Student: I'm told that a half-filled square lattice of spins has a "π-flux phase" and a "d-wave RVB state", and that they are the same thing. One has hopping and no pairing, the other has pairing. How can they be the same?

Lecturer: They are two fermion descriptions of one spin state, and we can prove it. First the premises. Spins ½ sit on a square lattice with nearest-neighbour exchange J > 0, at zero temperature. We write each spin with fermions f_iσ, σ = ↑ or ↓, and require one fermion per site. Define on each bond

K_ij = Σ_σ f†_iσ f_jσ.

Reordering the fermion operators in S_i·S_j gives, for i ≠ j,

S_i·S_j = n_i/2 − K_ij K†_ij/2 − n_i n_j/4.

With n_i = n_j = 1 this becomes S_i·S_j = 1/4 − K_ij K†_ij/2. The Heisenberg model, up to a constant, is therefore

H = −(J/2) Σ_<ij> K_ij K†_ij.

Student: That is still quartic. Where does a band structure come from?

Lecturer: From a controlled extension. Let the spin label run over N flavours, put N/2 fermions on each site, and take

H = −(J/N) Σ_<ij> K_ij K†_ij.

N = 2 returns the model we started with. As trial states I take Slater determinants that are identical for every flavour, with mean density ½ per flavour on each site. Let

χ_ij = ⟨f†_iα f_jα⟩ for one flavour, so that ⟨K_ij⟩ = N χ_ij.

Wick's theorem gives

⟨K_ij K†_ij⟩ = N²|χ_ij|² + N ⟨f†_i f_i⟩⟨f_j f†_j⟩ = N²|χ_ij|² + N/4.

The second term is smaller than the first by a factor of order 1/N when χ_ij is nonzero. To leading order in N,

E/N = −J Σ_<ij> |χ_ij|².

Student: Fine, but which determinants do I put in?

Lecturer: Those that make E stationary. Vary the determinant:

δ(E/N) = −J Σ_<ij> (χ*_ij δχ_ij + χ_ij δχ*_ij).

That is the variation, at fixed coefficients, of the expectation value of a one-flavour hopping Hamiltonian

h = −Σ_<ij> (t_ij f†_i f_j + h.c.), with t_ij = J χ*_ij.

So a determinant filled with eigenstates of h is stationary, provided that the χ_ij it produces are the ones we used in h. I fill the negative levels. We need no extra site potential as long as the density comes out as ½, which we will check.

Student: So choose the phases of t_ij. Can't I gauge them all away?

Lecturer: A change f_i → e^{iα_i} f_i alters the phase of each bond but leaves the product of t_ij around a closed loop unchanged. The phase of that product is the flux. Divide the lattice into sublattices A (x + y even) and B (x + y odd). For i in A and j in B, choose

t_ij = t e^{iθ} on x bonds, t_ij = t e^{−iθ} on y bonds, with t > 0,

and t_ji = t*_ij. Walk around a square: A to B along x gives θ; B to A along y gives −(−θ) = θ; the next two steps again give θ each. The sum is 4θ. For θ = π/4 the flux is π, and the product of the four hoppings is −t⁴. Because −1 is no positive number, no gauge choice makes all hoppings positive.

Student: Then let me see the bands.

Lecturer: Measure wavevectors in units of the inverse lattice constant and write c_x = cos k_x, c_y = cos k_y. Each A site has two x neighbours and two y neighbours. With Bloch operators a_k on A and b_k on B,

h = −Σ_k (γ_k a†_k b_k + h.c.), γ_k = 2t (e^{iθ} c_x + e^{−iθ} c_y),

where k runs over the reduced zone, which has half as many points as there are sites. The 2 × 2 matrix has zero diagonal, so its eigenvalues are ±|γ_k|. Multiply out:

|γ_k|² = 4t² (c_x² + c_y² + 2 c_x c_y cos 2θ).

At θ = π/4 the cross term vanishes, and

E_k = ±2t √(cos² k_x + cos² k_y).

Both cosines must vanish at a zero, so the zeros are at (±π/2, ±π/2).

Student: Four Dirac points, then?

Lecturer: Four points in the full zone. The reduced zone identifies k with k + (π, π), which pairs (π/2, π/2) with (−π/2, −π/2), and likewise the other two. That leaves two inequivalent nodes per spin in this description. To see that they are Dirac nodes, put k = (π/2 + q_x, π/2 + q_y). Then cos k_x = −sin q_x, and to first order in q

E = ±2t √(q_x² + q_y²).

The other nodes give the same form, since changing the sign of a cosine leaves its square alone. The cone is isotropic with slope 2t.

The upper and lower bands meet at zero energy at k_x = π/2, where they follow the straight lines of the cone; farther away they bend towards zero energy and leave those lines. The plot shows E/t at θ = π/4 along the diagonal k_x = k_y, with the full bands beside their first-order form. On this cut |q| = √2 |q_x|, so the cone's slope of 2t in |q| appears as 2√2 t against k_x.

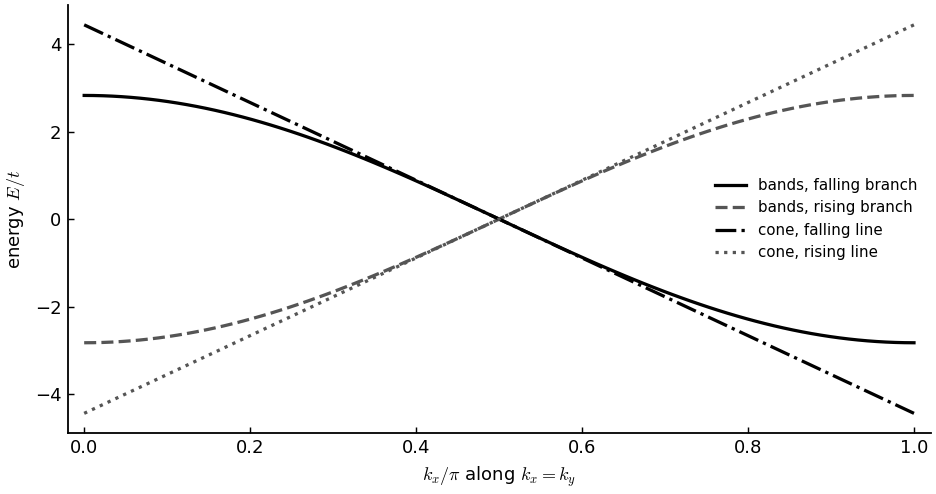

Student: You still owe me the check that this choice reproduces itself.

Lecturer: The lower eigenvector of the matrix is (1, γ*_k/|γ_k|)/√2. It has weight ½ on each sublattice, so the density is ½ as required. It also gives ⟨a†_k b_k⟩ = γ*_k/(2|γ_k|). For an x bond, averaging over k,

χ_x = ½ ⟨c_x γ*_k/|γ_k|⟩_k.

Here ⟨…⟩_k is the zone average. The integrand is unchanged under k → k + (π, π), so reduced and full zone give the same average. Insert γ_k at θ = π/4. The term with c_x c_y is odd under k_x → π − k_x, while |γ_k| is even, so it averages to zero. What remains is

χ_x = ½ e^{−iπ/4} ⟨c_x²/√(c_x² + c_y²)⟩_k.

Exchanging k_x and k_y shows that c_x² may be replaced by (c_x² + c_y²)/2. Therefore

χ_x = |χ| e^{−iπ/4}, |χ| = ¼ ⟨√(c_x² + c_y²)⟩_k.

The y bond has the same modulus and the opposite phase. Now J χ*_x = J|χ| e^{iπ/4}, which has the phase we started from. The loop closes with

t = J|χ|.

Student: Can you give me that average as something I can evaluate?

Lecturer: By symmetry a quarter period in each direction is enough. The integral over k_y is a complete elliptic integral. With E(m) = ∫₀^{π/2} √(1 − m sin² u) du,

⟨√(c_x² + c_y²)⟩_k = (4/π²) ∫₀^{π/2} √(1 + cos² x) E(1/(1 + cos² x)) dx = 0.9581.

Hence |χ| = 0.2395 in the π-flux state.

Student: And if I refuse the flux and keep every hopping positive?

Lecturer: Then θ = 0 and γ_k = 2t(c_x + c_y). The same steps give χ = ½⟨c_x sign(c_x + c_y)⟩_k = ¼⟨|c_x + c_y|⟩_k. Write c_x + c_y = 2 cos p cos q with p = (k_x + k_y)/2 and q = (k_x − k_y)/2. The mean of |cos| over a period is 2/π, so the average is 2 · (2/π)² = 8/π², and

χ = 2/π² = 0.2026 in the uniform state.

Student: I could also break the lattice into pairs.

Lecturer: You could. Let each site belong to one dimer, and set t_ij = 0 on all other bonds. On a dimer the lower level is (f_i + f_j)/√2 and it is filled, so χ = ½ on that bond. Between different dimers χ = 0, so this choice reproduces itself too. Now compare energies. The uniform and flux states have two equal bonds per site, and the dimer state has half a strong bond per site:

State      |χ| on its bonds      −E/(N J) per site
Uniform    0.203      2|χ|² = 0.0821
π flux     0.240      2|χ|² = 0.115
Dimer      1/2      |χ|²/2 = 0.125

Student: So the dimers win! Why are we talking about flux at all?

Lecturer: They do win in this comparison, and we can show that no determinant of our class beats them. For one flavour, the matrix C_ij = ⟨f†_i f_j⟩ of a Slater determinant is Hermitian and satisfies C² = C. Its diagonal element gives

Σ_j |C_ij|² = C_ii = ½.

The term j = i contributes ¼, so the sum over all other j is ¼. The nearest neighbours carry at most that much. Each bond is shared by two sites, so

E/(N J) per site ≥ −½ · ¼ = −1/8.

The dimer state reaches this bound. The π-flux state is a stationary state with lower energy than the uniform one and higher energy than the dimers. From here on it is our premise that the flux state is the one under study; its equivalence to the d-wave state needs no claim about which state has the lowest energy.

Student: All right. You promised me pairing.

Lecturer: Set N = 2 and collect the fermions of a site in a doublet

ψ_i = (f_i↑, f†_i↓)ᵀ.

Its components obey the usual fermion anticommutators. Let 1 be the unit matrix and τ₁, τ₂, τ₃ the Pauli matrices acting on this doublet. For a bond with i in A and j in B, the hopping Hamiltonian of both spins is

ψ†_i M_ij ψ_j + h.c., M_ij = −diag(t_ij, −t*_ij).

Student: Where did the minus sign and the complex conjugate in the lower corner come from?

Lecturer: The lower corner multiplies f_i↓ f†_j↓ = −f†_j↓ f_i↓. That is hopping from i to j, whose amplitude in h is −t*_ij, so the corner entry has to be +t*_ij. Insert our hoppings:

M_x = −t (cos θ τ₃ + i sin θ 1),
M_y = −t (cos θ τ₃ − i sin θ 1).

Now rotate the doublets, ψ'_i = W_i ψ_i, with one SU(2) matrix for each sublattice:

W_A = (1 − iτ₁)/√2, W_B = (1 + iτ₁)/√2.

In terms of the new doublets the bond matrix is M'_ij = W_A M_ij W†_B. Since W†_B = W_A, we need two products. First, W_A 1 W_A = W_A² = −iτ₁. Second, τ₃ anticommutes with τ₁, so W_A τ₃ = τ₃ W†_A and W_A τ₃ W_A = τ₃ W†_A W_A = τ₃. Therefore

M'_x = −t (cos θ τ₃ + sin θ τ₁),
M'_y = −t (cos θ τ₃ − sin θ τ₁).

Student: And the τ₁ part is pairing?

Lecturer: Write it out. An off-diagonal entry −Δ_ij in both corners gives

−Δ_ij (f†_i↑ f†_j↓ + f_i↓ f_j↑) + h.c.

Together with the Hermitian conjugate, the creation part is −Δ_ij (f†_i↑ f†_j↓ − f†_i↓ f†_j↑), which creates a spin singlet on the bond. Its sign is positive on x bonds and negative on y bonds: that is d-wave pairing. The diagonal part is real hopping t_d. Reading off,

t_d = t cos θ, Δ_d = ±t sin θ (+ on x, − on y).

At θ = π/4 the two have equal size, |Δ_d| = t_d = t/√2.

Student: Hold on. The flux state had hopping t, and now you have t/√2. Did we lose something?

Lecturer: The squares add up: t_d² + Δ_d² = t². Check it on the spectrum. The matrices M'_x and M'_y are Hermitian, so the bond from B to A carries the same matrix as the bond from A to B. The unit cell now has one site, and

h_k = −√2 t [(c_x + c_y) τ₃ + (c_x − c_y) τ₁].

Because τ₁ and τ₃ anticommute, the square has no cross term:

h_k² = 2t² [(c_x + c_y)² + (c_x − c_y)²] = 4t² (c_x² + c_y²).

The eigenvalues are again ±2t √(cos² k_x + cos² k_y).

Student: In this version I count four nodes in the full zone. Earlier you had two.

Lecturer: Two per spin, with two spins: four two-component cones. Here the doublet already contains both spins, and the full zone has four nodes: four two-component cones again.

Student: Equal spectra don't prove equal states. You mixed f with f†, so you changed the particle number. Why should the spins not notice?

Lecturer: Look at the spin operators themselves. Put a second doublet next to the first:

Ψ_i = matrix with rows (f_i↑, f_i↓) and (f†_i↓, −f†_i↑).

If the first column is multiplied by an SU(2) matrix W, the definition of the new fermions forces the second column to be multiplied by the same W. You can check this with W = [[u, v], [−v*, u*]]. Next multiply out Ψ†_i Ψ_i. Its entries are

upper left: 1 + 2S^z_i, upper right: 2S⁺_i,
lower left: 2S⁻_i, lower right: 1 − 2S^z_i.

Under Ψ_i → W_i Ψ_i we get Ψ†_i W†_i W_i Ψ_i = Ψ†_i Ψ_i. Every spin component is unchanged, on each site separately, and so is the Heisenberg Hamiltonian.

Student: The operators are unchanged. I asked about the states.

Lecturer: We write the rotation as an operator. On an A site take

U_i = exp[i(π/4) ψ†_i τ₁ ψ_i], ψ†_i τ₁ ψ_i = f†_i↑ f†_i↓ + f_i↓ f_i↑,

and on a B site the inverse expression, with −π/4. From [ψ†τ₁ψ, ψ] = −τ₁ψ it follows that U_i ψ_i U†_i = W_i ψ_i. Let U be the product over all sites, H_flux the flux Hamiltonian and H_d the d-wave Hamiltonian, both written in the same fermions. The algebra we did says

H_flux = U H_d U†.

To have a single ground state, take an L × L lattice with periodic boundaries and L = 4m + 2, m a positive integer. The allowed k_x = 2πn/L then never equals ±π/2, so no level lies at zero energy. L is even, so the sublattices fit the boundaries. The two ground states obey, up to a phase,

|flux⟩ = U |d⟩.

Student: They still differ by U.

Lecturer: Until we restore the constraint of one fermion per site. Let P project on states with exactly one fermion on every site. Acting on a singly occupied site, f†_i↑ f†_i↓ gives zero because one of the two spins is already there, and f_i↓ f_i↑ gives zero because one of them is missing. So the exponent annihilates such states, U acts on them as the identity, and U P = P. Taking the adjoint of U† P = P, which holds for the same reason, gives P U = P. Hence

P |flux⟩ = P U |d⟩ = P |d⟩.

The projected spin wavefunctions coincide up to a phase. In the projected state, flux and pairing are two labels for the same thing.

Student: One last objection. Your amplitude came from a theory with hopping alone. Does the d-wave form satisfy its own self-consistency?

Lecturer: Define the 2 × 2 matrix Q_ij = ⟨ψ_i ψ†_j⟩. In the flux state Q_ij = diag(−χ_ji, χ_ij). Since t_ij = J χ*_ij = J χ_ji, this is Q_ij = M_ij/J. In the state |d⟩ the same quantity is W_i Q_ij W†_j, and the bond matrix is W_i M_ij W†_j. So the relation M = J Q survives the rotation. The dimensionless hopping and pairing amplitudes in the d-wave form are both |χ|/√2 = 0.169 in size.

Student: Then put in numbers. How fast does a spinon move in La₂CuO₄?

Lecturer: I'll answer for a model layer of that kind: a square lattice of spins ½ with J = 130 meV and an assumed lattice constant a = 0.4 nm. We use the large-N saddle point with N set to 2. Then

t = J|χ| = 31.1 meV.

In the d-wave form this is t_d = |Δ_d| = t/√2 = 22.0 meV. With the lattice constant restored, the cone is E = ±2ta|q|, and setting E = ±ħv|q| gives

v = 2ta/ħ = 2|χ| J a/ħ = 3.78 × 10⁴ m/s.

Student: And if I compute it from the d-wave Hamiltonian instead?

Lecturer: Near a node h_k² = 4t²(q_x² + q_y²) with q in units of 1/a, so the slope is the same 2t. The model's spinon velocity is 3.78 × 10⁴ m/s in either description.